\section*{Does the overfill bump stay flat enough for $v_1q/L$?}

\subsection*{The flat result and its premises}

I model copper growing over a dense array of 100 nm trenches from a bath with a cationic leveller. The clock starts at $t=0$, when the trenches are full and the surface is level. The accelerator coverage $\theta$, a fraction of the saturated coverage, is still uneven at that moment: it is higher over a trench centre than over the middle of a wall, by an amount $q$. The premises are as follows.

\begin{itemize}
\item The growth speed along the outward normal is $V=v_0+v_1\theta$, with constant $v_0\ge 0$ and $v_1>0$.
\item The leveller deactivates accelerator at the rate $L\theta$, with the same constant $L$ everywhere. No accelerator readsorbs.
\item Adsorbed accelerator rides on the moving surface and does not diffuse along it.
\item The surface stays flat while the bump grows.
\end{itemize}

With all four premises, the coverage difference between trench centre and wall centre is $q\,e^{-Lt}$. The height difference $D$ between the same two places grows at $v_1$ times this, so its final value is
\begin{equation}
D_0=\int_0^\infty v_1q\,e^{-Lt}\,dt=\frac{v_1q}{L}.
\label{flat}
\end{equation}

The last premise is the one I want to examine. It conflicts with the result it produces: a surface that starts level and ends with a height difference $D_0$ has become curved on the way. I keep the level start and drop the claim that the surface remains flat afterwards.

\subsection*{Where flatness enters}

Growth along the normal changes the area of a curved surface element. A crest spreads and its accelerator is diluted; a trough shrinks and its accelerator is concentrated. The law $\dot\theta=-L\theta$ leaves this out, and that is the step in which flatness is used.

To put the area change back, I describe the surface by its height $h(x,t)$, uniform along the trenches. The outward normal has the horizontal component $-h_x/\sqrt{1+h_x^2}$, where a subscript denotes a derivative. An adsorbed molecule therefore moves sideways at the speed $-Vh_x/\sqrt{1+h_x^2}$. The amount of accelerator per unit of projected length is $\Gamma=\theta\sqrt{1+h_x^2}$. Conservation, apart from deactivation, gives
\begin{equation}
\Gamma_t=\left(\theta V h_x\right)_x-L\Gamma,
\qquad
h_t=V\sqrt{1+h_x^2}.
\label{full}
\end{equation}

A circular trough tests the sign. Let its radius be $\rho(t)=\rho_0-Vt$, with uniform $V$ and $L=0$. The arc shortens in proportion to $\rho$, so $\theta\rho$ must stay constant. Putting $h=-\sqrt{\rho^2-x^2}$ and $\theta=\theta_0\rho_0/\rho$ into the first equation of (\ref{full}) satisfies it identically. The coverage in the trough rises, as it should.

Now I take an initial coverage with one period $P$,
\begin{equation}
\theta(x,0)=\theta_m+\frac q2\cos kx,\qquad k=\frac{2\pi}{P},
\label{start}
\end{equation}
with a trench centre at $x=0$ and a wall centre at $x=P/2$. Mirror symmetry keeps $h_x=0$ at both places. There, (\ref{full}) becomes
\begin{equation}
\dot\theta=-L\theta+\theta V h_{xx},\qquad \dot h=V .
\label{local}
\end{equation}
The curvature term $\theta Vh_{xx}$ is what the flat calculation discards.

\subsection*{The linear problem}

I keep terms of first order in $q$. The mean coverage is then $\theta_m e^{-Lt}$, and the mean growth speed is $v_0+v_1\theta_m e^{-Lt}$. The relief keeps its cosine shape, with $h_{xx}=-k^2$ times the departure from the mean height. Let $Q$ be the coverage difference between trench centre and wall centre. Subtracting the two copies of (\ref{local}) gives
\begin{equation}
\dot D=v_1Q,\qquad
\dot Q=-LQ-k^2\theta_m e^{-Lt}\left(v_0+v_1\theta_m e^{-Lt}\right)D,
\label{pair}
\end{equation}
with $D=0$ and $Q=q$ at the start.

There is no term of order $q^2$ in $D$. Reversing the sign of $q$ in (\ref{start}) is the same as shifting the pattern by half a period, which exchanges crest and trough. Hence $D$ is odd in $q$, and in an expansion in powers of $q$ the next term is cubic.

Two lengths simplify the problem:
\begin{equation}
a=\frac{v_0}{L},\qquad b=\frac{v_1\theta_m}{L}.
\label{lengths}
\end{equation}
The first is the thickness grown at speed $v_0$ during one deactivation time $1/L$. The second is the total mean thickness that the accelerator adds after $t=0$.

I replace time by the surviving fraction of accelerator on the flat surface, $z=e^{-Lt}$, which runs from 1 down to 0. Eliminating $Q$ from (\ref{pair}) gives
\begin{equation}
\ddot D+L\dot D+k^2L^2\,bz(a+bz)\,D=0 .
\end{equation}
For any smooth function of $z$, the combination $\ddot D+L\dot D$ equals $L^2z^2D_{zz}$. The problem is therefore
\begin{equation}
D_{zz}+W(z)D=0,\qquad W=k^2b\left(\frac az+b\right),
\qquad D(1)=0,\quad D_z(1)=-D_0 .
\label{zeq}
\end{equation}
The final height difference is $D$ at $z=0$. Without $W$, the solution is $D_0(1-z)$, and (\ref{flat}) returns.

\subsection*{The first correction}

Integrating (\ref{zeq}) twice from $z=1$ gives
\begin{equation}
D(z)=D_0(1-z)-\int_z^1(s-z)\,W(s)\,D(s)\,ds .
\label{volterra}
\end{equation}
For the first correction I put the flat solution $D_0(1-s)$ under the integral and set $z=0$. The factor $s$ cancels the $1/s$ in $W$, and
\begin{equation}
\int_0^1 (a+bs)(1-s)\,ds=\frac a2+\frac b6 .
\end{equation}
The corrected bump is therefore
\begin{equation}
D_\infty\simeq\frac{v_1q}{L}\,(1-\varepsilon),\qquad
\varepsilon=k^2\ell^2,\qquad
\ell^2=\frac{b(3a+b)}6=\frac{v_1\theta_m\left(3v_0+v_1\theta_m\right)}{6L^2}.
\label{result}
\end{equation}

The sign is negative. The place with more accelerator grows into a crest, the crest spreads, and its advantage in coverage is diluted. The trough gains coverage by the opposite process, which also reduces the difference.

The relative correction does not contain $q$ at this order. A smaller coverage difference makes a smaller bump, but both the bump and its curvature shrink in the same proportion. What decides is the length $\ell$ compared with $P/2\pi$.

The case $v_0=0$ gives an independent check. Then $W=k^2b^2$ is constant and (\ref{zeq}) is solved by
\begin{equation}
D=D_0\,\frac{\sin\left[kb(1-z)\right]}{kb},\qquad
D_\infty=D_0\,\frac{\sin kb}{kb}.
\end{equation}
Its expansion begins with $1-k^2b^2/6$, in agreement with (\ref{result}) at $a=0$.

For a smooth periodic initial coverage $\theta_m+g(x)$ of zero-mean $g$, the linear components add. To the same order, the final relief about the mean height is
\begin{equation}
\Delta h(x)=\frac{v_1}{L}\left[g(x)+\ell^2g''(x)\right].
\label{space}
\end{equation}
The flat result copies the coverage pattern into the height. The first correction subtracts height where the pattern has a maximum and adds height where it has a minimum.

\subsection*{How much the higher terms can change}

A first correction needs a bound before I trust it at a short period. Let $f=1-z$, and let $J$ be the integral operation in (\ref{volterra}):
\begin{equation}
(Jf)(z)=\int_z^1(s-z)\,W(s)\,f(s)\,ds .
\end{equation}
Since $s-z\le s(1-z)$ for $0\le s\le1$, I have
\begin{equation}
Jf\le(1-z)\int_0^1 sW(s)(1-s)\,ds=\varepsilon f .
\end{equation}
The kernel is nowhere negative, so each further application of $J$ multiplies the previous term by at most $\varepsilon$. For $\varepsilon<1$, the series $f-Jf+J^2f-\dots$ thus alternates with decreasing terms. At $z=0$ this encloses the linear result:
\begin{equation}
1-\varepsilon\le\frac{D_\infty}{D_0}\le1-\varepsilon+\varepsilon^2 .
\label{bound}
\end{equation}

The full linear value follows from a power series. Let $\Phi=\sum_{n\ge1}c_nz^n$ solve the differential equation in (\ref{zeq}) with $c_0=0$ and $c_1=1$. Its coefficients obey
\begin{equation}
n(n-1)c_n=-k^2ab\,c_{n-1}-k^2b^2c_{n-2},\qquad n\ge2 .
\label{series}
\end{equation}
The combination $D\Phi_z-D_z\Phi$ does not depend on $z$. At $z=0$ it equals $D_\infty$, because $\Phi$ vanishes as $z$ while $D_z$ grows no faster than a logarithm. At $z=1$ it equals $D_0\Phi(1)$. Hence
\begin{equation}
\frac{D_\infty}{D_0}=\Phi(1)=\sum_{n\ge1}c_n .
\label{phi}
\end{equation}

\subsection*{Numbers for the trench array}

The trench width is 100 nm, and I assume walls of 100 nm, so the period is $P=$ 200 nm. The kinetic parameters are assumed too: $v_0=$ 1 nm/s, $v_1=$ 8 nm/s, $L=$ 0.2 s$^{-1}$, $\theta_m=$ 0.5 and $q=$ 0.2. The results below belong to this model.

The two lengths are $a=$ 5 nm and $b=$ 20 nm, which give $\ell=$ 10.8 nm. The flat formula predicts a bump of $D_0=$ 8 nm. The first correction is
\begin{equation}
\varepsilon=k^2b\left(\frac a2+\frac b6\right),
\end{equation}
which comes to 11.5\%. Of this, 4.93 percentage points come from the term with $v_0$ and 6.58 from the term quadratic in the accelerated speed. The bump loses 0.921 nm and ends at 7.08 nm. Summing (\ref{series}) gives 7.11 nm, inside the interval set by (\ref{bound}). The steepest slope of the flat prediction is $kD_0/2=$ 0.126.

The leveller enters twice. Halving $L$ doubles $D_0$, but it also multiplies $\varepsilon$ by four, since both $a$ and $b$ double. With the other parameters held fixed, I find:

\begin{center}
\begin{tabular}{cccc}
\hline
$L$ (s$^{-1}$) & $D_0$ (nm) & $D_0(1-\varepsilon)$ (nm) & $D_0\Phi(1)$ (nm)\\
\hline
0.100 & 16 & 8.63 & 9.65\\
0.2 & 8 & 7.08 & 7.11\\
0.400 & 4 & 3.88 & 3.89\\
\hline
\end{tabular}
\end{center}

In the first row, the correction is 46.1\%, and the full linear loss is 39.7\%. The difference between these two figures is the contribution of the higher terms in $k^2$. Going from the second row to the first, the bump grows by a factor of 1.36, where the flat formula gives a factor of 2.

The three predictions for the final bump nearly coincide at large $L$ and fan out as $L$ falls. They are plotted against $L$ for $P=$ 200 nm, $v_0=$ 1 nm/s, $v_1=$ 8 nm/s, $\theta_m=$ 0.5 and $q=$ 0.2. Towards the slow end the flat formula climbs steeply, the first correction passes a maximum and turns down, and the full linear result lies between them.

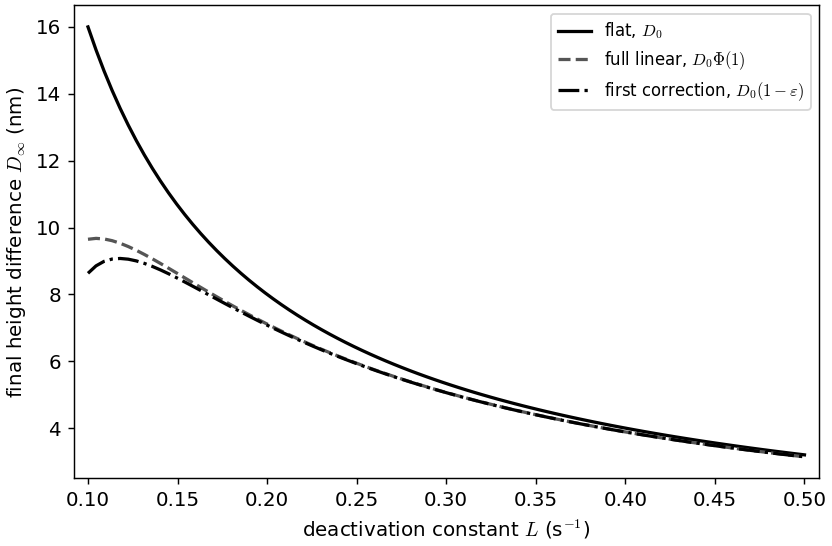

\subsection*{The same array seen as one block}

A bump may also extend over the whole array. I assume blocks of trenches and equally wide stretches of field that repeat with a period of 20000 nm, and I follow the coverage component with that period. In the linear problem it evolves independently of the component at the trench period. The length $\ell$ is unchanged, while $k$ is smaller by a factor of 100. The correction falls by the square of this factor, to 11.5 parts per million.

So the flat formula serves the block-wide component far better than the component between neighbouring trenches. For a chosen tolerance $\delta$, (\ref{bound}) guarantees a linear loss no larger than $\delta$ when
\begin{equation}
P\ge\frac{2\pi\ell}{\sqrt\delta},\qquad 0<\delta<1 .
\label{pitch}
\end{equation}
For $\delta=$ 1\% this period is 679 nm. The trench period is shorter than that, and the block period is longer.

\subsection*{If the start is not level either}

The same equation handles a small height difference $D_i$ left over at $t=0$, with the same cosine shape. Its boundary condition is $D(1)=D_i$. Putting the constant $D_i$ under the integral in (\ref{volterra}) gives, to first order in $k^2$,
\begin{equation}
D_\infty\simeq\frac{v_1q}{L}(1-\varepsilon)+D_i(1-\varepsilon_i),\qquad
\varepsilon_i=k^2b\left(a+\frac b2\right).
\label{initial}
\end{equation}
An inherited relief curves the surface from the first moment, whereas the relief made by $q$ has to grow first. That is why $\varepsilon_i$ exceeds $\varepsilon$. At the trench period and the original $L$, it is 29.6\%.

For this model I therefore use $v_1q/L$ unchanged for the block-wide component. For the component between neighbouring trenches I multiply it by $1-\varepsilon$, and for the slower deactivation in the first row of the table I use the sum (\ref{phi}).